\section*{Nuclear attraction between two s Gaussians: solution key}

\subsection*{Premises and question}

Parts (a) to (f) use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Two real, unnormalised s Gaussians are centred at the fixed points $\mathbf A$ and $\mathbf B$,
\begin{equation}
g_A(\mathbf r)=e^{-\alpha|\mathbf r-\mathbf A|^2},\qquad
g_B(\mathbf r)=e^{-\beta|\mathbf r-\mathbf B|^2},\qquad \alpha,\beta>0 .
\label{eq:g}
\end{equation}
A fixed point charge $Z$ sits at $\mathbf C$. The electron has charge $-1$, so its potential energy is $-Z/r_C$ with $r_C=|\mathbf r-\mathbf C|$. The abbreviations are
\begin{equation}
p=\alpha+\beta,\quad \mu=\frac{\alpha\beta}{p},\quad
\mathbf P=\frac{\alpha\mathbf A+\beta\mathbf B}{p},\quad
R_{AB}=|\mathbf A-\mathbf B|,\quad R_{PC}=|\mathbf P-\mathbf C| .
\label{eq:abbr}
\end{equation}
The overlap is $S_{AB}=\langle g_A|g_B\rangle$. Show that
\begin{equation}
V_{AB}\equiv\Big\langle g_A\Big|-\frac{Z}{r_C}\Big|g_B\Big\rangle
=-Z\,\frac{2\pi}{p}\,e^{-\mu R_{AB}^2}\,F_0\!\left(pR_{PC}^2\right),
\qquad F_0(x)=\int_0^1 e^{-xt^2}\,dt ,
\label{eq:claim}
\end{equation}
and that $V_{AB}$ approaches $-ZS_{AB}/R_{PC}$ for $pR_{PC}^2\gg1$. Then evaluate the integral for an F centre in a point-ion model of LiF.

\subsection*{(a) Product of the two Gaussians [4 marks]}

Expand the sum of the two exponents and complete the square in $\mathbf r$:
\begin{equation}
\begin{aligned}
\alpha|\mathbf r-\mathbf A|^2+\beta|\mathbf r-\mathbf B|^2
&=p\,r^2-2\mathbf r\cdot(\alpha\mathbf A+\beta\mathbf B)+\alpha A^2+\beta B^2\\
&=p\,|\mathbf r-\mathbf P|^2+\alpha A^2+\beta B^2-pP^2 .
\end{aligned}
\label{eq:square}
\end{equation}
The part that does not depend on $\mathbf r$ is
\begin{equation}
\begin{aligned}
\alpha A^2+\beta B^2-pP^2
&=\frac{(\alpha+\beta)(\alpha A^2+\beta B^2)-|\alpha\mathbf A+\beta\mathbf B|^2}{p}\\
&=\frac{\alpha\beta\,(A^2+B^2-2\mathbf A\cdot\mathbf B)}{p}
=\mu R_{AB}^2 ,
\end{aligned}
\label{eq:rest}
\end{equation}
because the terms $\alpha^2A^2$ and $\beta^2B^2$ cancel. Hence
\begin{equation}
g_A(\mathbf r)\,g_B(\mathbf r)=K\,e^{-p|\mathbf r-\mathbf P|^2},
\qquad K=e^{-\mu R_{AB}^2} .
\label{eq:product}
\end{equation}
The product is one s Gaussian centred at $\mathbf P$. This point lies on the segment from $\mathbf A$ to $\mathbf B$, since its weights $\alpha/p$ and $\beta/p$ are positive and add up to 1.

\subsection*{(b) Overlap [2 marks]}

Shift the origin to $\mathbf P$. The integral factorises into three Cartesian integrals, each equal to $\int_{-\infty}^{\infty}e^{-px^2}dx=\sqrt{\pi/p}$. Therefore
\begin{equation}
S_{AB}=K\left(\frac{\pi}{p}\right)^{3/2} .
\label{eq:overlap}
\end{equation}

\subsection*{(c) The Coulomb factor as an integral over Gaussians [5 marks]}

For $r_C>0$ the substitution $v=u\,r_C$ gives
\begin{equation}
\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2r_C^2}\,du
=\frac{2}{\sqrt\pi\,r_C}\int_0^\infty e^{-v^2}\,dv=\frac1{r_C},
\label{eq:laplace}
\end{equation}
since the last integral equals $\sqrt\pi/2$. The excluded point $r_C=0$ has zero volume and does not affect the integral over space. Inserting \eqref{eq:product} and \eqref{eq:laplace} into the matrix element yields
\begin{equation}
V_{AB}=-ZK\,\frac{2}{\sqrt\pi}\int_0^\infty du\int d^3r\;
e^{-p|\mathbf r-\mathbf P|^2-u^2|\mathbf r-\mathbf C|^2} .
\label{eq:swap}
\end{equation}
The order of integration was exchanged here. Tonelli's theorem permits this, because the integrand is continuous and non-negative.

The inner integral is again the overlap of two s Gaussians, now with exponents $p$ and $u^2$ and centres $\mathbf P$ and $\mathbf C$. Parts (a) and (b), with these replacements, give for $u>0$
\begin{equation}
\int d^3r\;e^{-p|\mathbf r-\mathbf P|^2-u^2|\mathbf r-\mathbf C|^2}
=\left(\frac{\pi}{p+u^2}\right)^{3/2}
\exp\!\left(-\frac{p\,u^2}{p+u^2}\,R_{PC}^2\right) .
\label{eq:inner}
\end{equation}
The numerical prefactor becomes $(2/\sqrt\pi)\,\pi^{3/2}=2\pi$, so that
\begin{equation}
V_{AB}=-2\pi ZK\int_0^\infty\frac{du}{(p+u^2)^{3/2}}\,
\exp\!\left(-\frac{p\,u^2}{p+u^2}\,R_{PC}^2\right) .
\label{eq:uint}
\end{equation}

\subsection*{(d) Reduction to the Boys function [4 marks]}

Introduce the variable
\begin{equation}
t=\frac{u}{\sqrt{p+u^2}},\qquad
\frac{dt}{du}=\frac{1}{(p+u^2)^{1/2}}-\frac{u^2}{(p+u^2)^{3/2}}
=\frac{p}{(p+u^2)^{3/2}} .
\label{eq:tsub}
\end{equation}
The derivative is positive, so $t$ rises monotonically. It starts at 0 for $u=0$ and tends to 1 for $u\to\infty$. The measure in \eqref{eq:uint} becomes $dt/p$, and the exponent becomes $-pR_{PC}^2t^2$. Thus
\begin{equation}
V_{AB}=-Z\,\frac{2\pi}{p}\,K\int_0^1e^{-pR_{PC}^2t^2}\,dt
=-Z\,\frac{2\pi}{p}\,e^{-\mu R_{AB}^2}\,F_0\!\left(pR_{PC}^2\right),
\label{eq:result}
\end{equation}
which is the first claim. The integral is finite because $0<F_0(x)\le1$ for $x\ge0$. The derivation used no relation between the three centres, so any of them may coincide. It also put no condition on the sign of $Z$.

\subsection*{(e) Check by spherical shells [4 marks]}

Write $R=R_{PC}>0$ and divide the Gaussian about $\mathbf P$ into shells of radius $s$. With $w$ the cosine of the angle between $\mathbf r-\mathbf P$ and $\mathbf C-\mathbf P$, the average of $1/r_C$ over a shell is
\begin{equation}
\frac12\int_{-1}^{1}\frac{dw}{\sqrt{s^2+R^2-2sRw}}
=\frac{(s+R)-|s-R|}{2sR}=\frac{1}{\max(s,R)} .
\label{eq:shell}
\end{equation}
The integral over space is therefore
\begin{equation}
\int d^3r\,\frac{e^{-p|\mathbf r-\mathbf P|^2}}{r_C}
=\frac{4\pi}{R}\int_0^R s^2e^{-ps^2}\,ds+4\pi\int_R^\infty s\,e^{-ps^2}\,ds .
\label{eq:shells}
\end{equation}
Integration by parts in the first term, and direct integration in the second, give
\begin{equation}
\begin{aligned}
\frac{4\pi}{R}\int_0^R s^2e^{-ps^2}\,ds
&=-\frac{2\pi}{p}\,e^{-pR^2}+\frac{2\pi}{pR}\int_0^R e^{-ps^2}\,ds,\\
4\pi\int_R^\infty s\,e^{-ps^2}\,ds&=\frac{2\pi}{p}\,e^{-pR^2} .
\end{aligned}
\label{eq:parts}
\end{equation}
The exponentials cancel in the sum. Setting $s=Rt$ in the remaining integral gives $(2\pi/p)F_0(pR^2)$. Multiplication by $-ZK$ reproduces \eqref{eq:result} without the integral representation of part (c).

\subsection*{(f) Near and far charges [5 marks]}

\textbf{Error-function form.} For $x>0$ put $v=\sqrt x\,t$ in the Boys function:
\begin{equation}
F_0(x)=\frac1{\sqrt x}\int_0^{\sqrt x}e^{-v^2}\,dv
=\frac12\sqrt{\frac{\pi}{x}}\;\mathrm{erf}\!\left(\sqrt x\right) .
\label{eq:erf}
\end{equation}
Substitute this with $x=pR_{PC}^2$ into \eqref{eq:result} and use the overlap \eqref{eq:overlap}:
\begin{equation}
V_{AB}=-ZK\left(\frac{\pi}{p}\right)^{3/2}
\frac{\mathrm{erf}(\sqrt p\,R_{PC})}{R_{PC}}
=-\frac{ZS_{AB}}{R_{PC}}\,\mathrm{erf}\!\left(\sqrt p\,R_{PC}\right),
\qquad R_{PC}>0 .
\label{eq:verf}
\end{equation}

\textbf{Far charge.} The relative shortfall from the point-charge value $-ZS_{AB}/R_{PC}$ is $1-\mathrm{erf}(\sqrt x)=\mathrm{erfc}(\sqrt x)$. With $y=\sqrt x$ and the shift $v=y+q$,
\begin{equation}
\mathrm{erfc}(y)=\frac2{\sqrt\pi}\int_0^\infty e^{-(y+q)^2}\,dq
\le e^{-y^2}\,\frac2{\sqrt\pi}\int_0^\infty e^{-q^2}\,dq=e^{-y^2},
\label{eq:bound}
\end{equation}
because $e^{-2yq}\le1$ for $y,q\ge0$. The relative shortfall is thus at most $e^{-pR_{PC}^2}$, and
\begin{equation}
V_{AB}\longrightarrow-\frac{ZS_{AB}}{R_{PC}}
\qquad\text{for } pR_{PC}^2\gg1 .
\label{eq:far}
\end{equation}
This is the second claim. The distance in the denominator is measured from $\mathbf P$, the centre of the product Gaussian.

\textbf{Near charge.} The power series of $e^{-xt^2}$ converges uniformly on $0\le t\le1$ for each fixed $x$. Integrating term by term gives
\begin{equation}
F_0(x)=\sum_{n=0}^{\infty}\frac{(-x)^n}{n!\,(2n+1)}=1-\frac x3+\dots
\label{eq:series}
\end{equation}
At $R_{PC}=0$ the matrix element is therefore $-2\pi ZK/p$. It stays finite where the point-charge value diverges.

\subsection*{(g) Normalised functions and units of energy [3 marks]}

The norm integral of $g_A$ is $(\pi/2\alpha)^{3/2}$, by \eqref{eq:overlap} with equal exponents and centres. The normalised functions are $s_A=(2\alpha/\pi)^{3/4}g_A$ and $s_B=(2\beta/\pi)^{3/4}g_B$. Their overlap is
\begin{equation}
S=\left(\frac{4\alpha\beta}{\pi^2}\right)^{3/4}
\left(\frac{\pi}{p}\right)^{3/2}K
=\left(\frac{2\sqrt{\alpha\beta}}{p}\right)^{3/2}e^{-\mu R_{AB}^2} .
\label{eq:snorm}
\end{equation}
Restoring units multiplies the inverse length by $e^2/(4\pi\varepsilon_0)=E_ha_0$, where $E_h$ is the Hartree energy and $a_0$ the Bohr radius. Since $2\pi/p=2\sqrt{p/\pi}\,(\pi/p)^{3/2}$, the matrix element between normalised functions is
\begin{equation}
V=-Z\,E_ha_0\;2\sqrt{\frac p\pi}\;S\,F_0\!\left(pR_{PC}^2\right) .
\label{eq:vnorm}
\end{equation}

\subsection*{(h) F centre in point-ion LiF [8 marks]}

\textbf{Model.} One F$^-$ ion is removed from the rock-salt lattice, and one electron is bound at the vacancy. The other ions are unscreened point charges at their undisplaced lattice sites. The vacancy is the origin. Its six nearest neighbours are Li$^+$ ions with $Z=1$ at distance $d=a/2$ along the cubic axes. The lattice constant is $a=4.028$~\AA{} at room temperature (compiled value, \emph{Compression behavior of lithium fluoride}, NSF PAR), so $d=2.014$~\AA.

The function $s_A$ sits at the vacancy with an assumed exponent $\alpha=0.2$~\AA$^{-2}$. The function $s_B$ sits at the Li$^+$ site $(d,0,0)$ with an assumed exponent $\beta=0.4$~\AA$^{-2}$. The quantity sought is the contribution of the six Li$^+$ ions to the matrix element between $s_A$ and $s_B$. Because the exponents are assumed, the energies below belong to the model.

\textbf{Product Gaussian.} The total exponent is $p=0.600$~\AA$^{-2}$, and the reduced exponent is $\mu=0.133$~\AA$^{-2}$. With $R_{AB}=d$, equation \eqref{eq:snorm} gives $S=0.5330$. The centre $\mathbf P$ lies on the $x$ axis at
\begin{equation}
x_P=\frac{\beta}{p}\,d=1.343\ \text{\AA} .
\label{eq:xp}
\end{equation}

\textbf{Distances.} The six ions fall into three groups as seen from $\mathbf P$. The ion at $(d,0,0)$ is at distance $d-x_P$, and the ion at $(-d,0,0)$ is at distance $d+x_P$. The four ions on the $y$ and $z$ axes are at distance $\sqrt{d^2+x_P^2}$. For these four the points $\mathbf A$, $\mathbf B$ and $\mathbf C$ are distinct and not collinear, so each contributes a three-centre integral. The first ion has $\mathbf C=\mathbf B$.

\textbf{Values per ion.} Equation \eqref{eq:vnorm} gives $V$, and $V_\infty=-ZE_ha_0S/R_{PC}$ is the point-charge value.

\begin{center}
\begin{tabular}{lccccc}
\hline
Ion site & Number & $R_{PC}$ (\AA) & $F_0(pR_{PC}^2)$ & $V$ (eV) & $V_\infty$ (eV)\\
\hline
$(d,0,0)$ & 1 & 0.6713 & 0.9167 & $-6.150$ & $-11.43$\\
$y$ and $z$ axes & 4 & 2.421 & 0.4689 & $-3.146$ & $-3.171$\\
$(-d,0,0)$ & 1 & 3.357 & 0.3408 & $-2.286$ & $-2.287$\\
\hline
\end{tabular}
\end{center}

For an ion on the $y$ or $z$ axis, $pR_{PC}^2=3.52$. The relative shortfall from $V_\infty$ is $\mathrm{erfc}(\sqrt{pR_{PC}^2})=0.00801$, which lies below the bound $e^{-pR_{PC}^2}=0.0297$ from \eqref{eq:bound}. For the ion at $(d,0,0)$, $pR_{PC}^2=0.270$ is smaller than 1, and $V$ is 0.538 times $V_\infty$.

The matrix element per ion is plotted against $R_{PC}$, as the full result $V$ and as the point-charge value $V_\infty$, with $Z=1$, $p=0.600$~\AA$^{-2}$ and $S=0.5330$ held fixed. The vertical lines mark the distances of the three groups of ions. The two curves nearly coincide at the two larger distances, whereas at the distance of the ion at $(d,0,0)$ the point-charge value is far more negative than $V$.

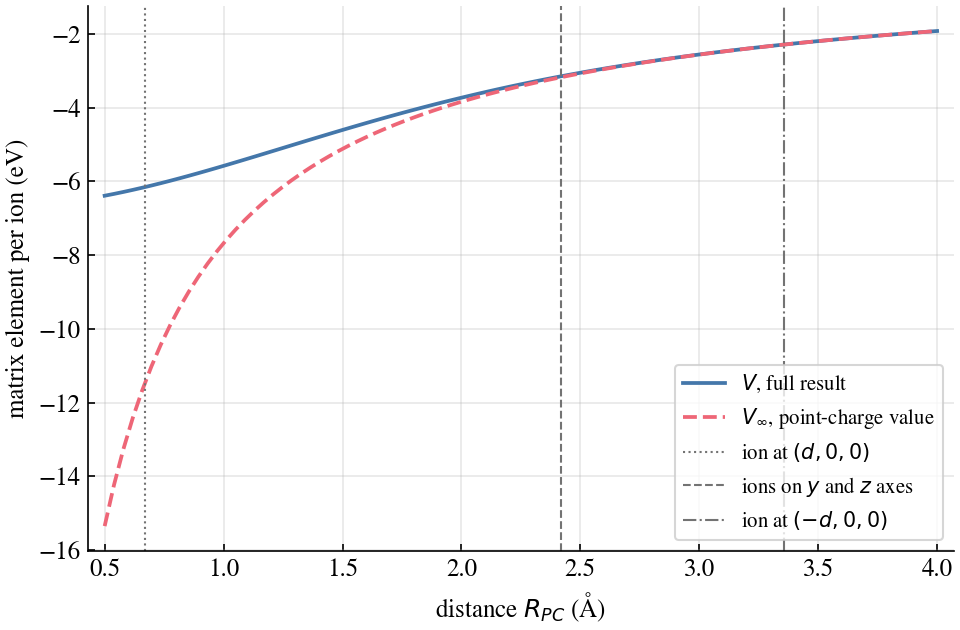

\textbf{Sum over the six ions.} Adding the contributions with their multiplicities gives
\begin{equation}
V_{\mathrm{shell}}=V_{(d,0,0)}+4V_{y,z}+V_{(-d,0,0)}
=-21.02\ \text{eV} .
\label{eq:final}
\end{equation}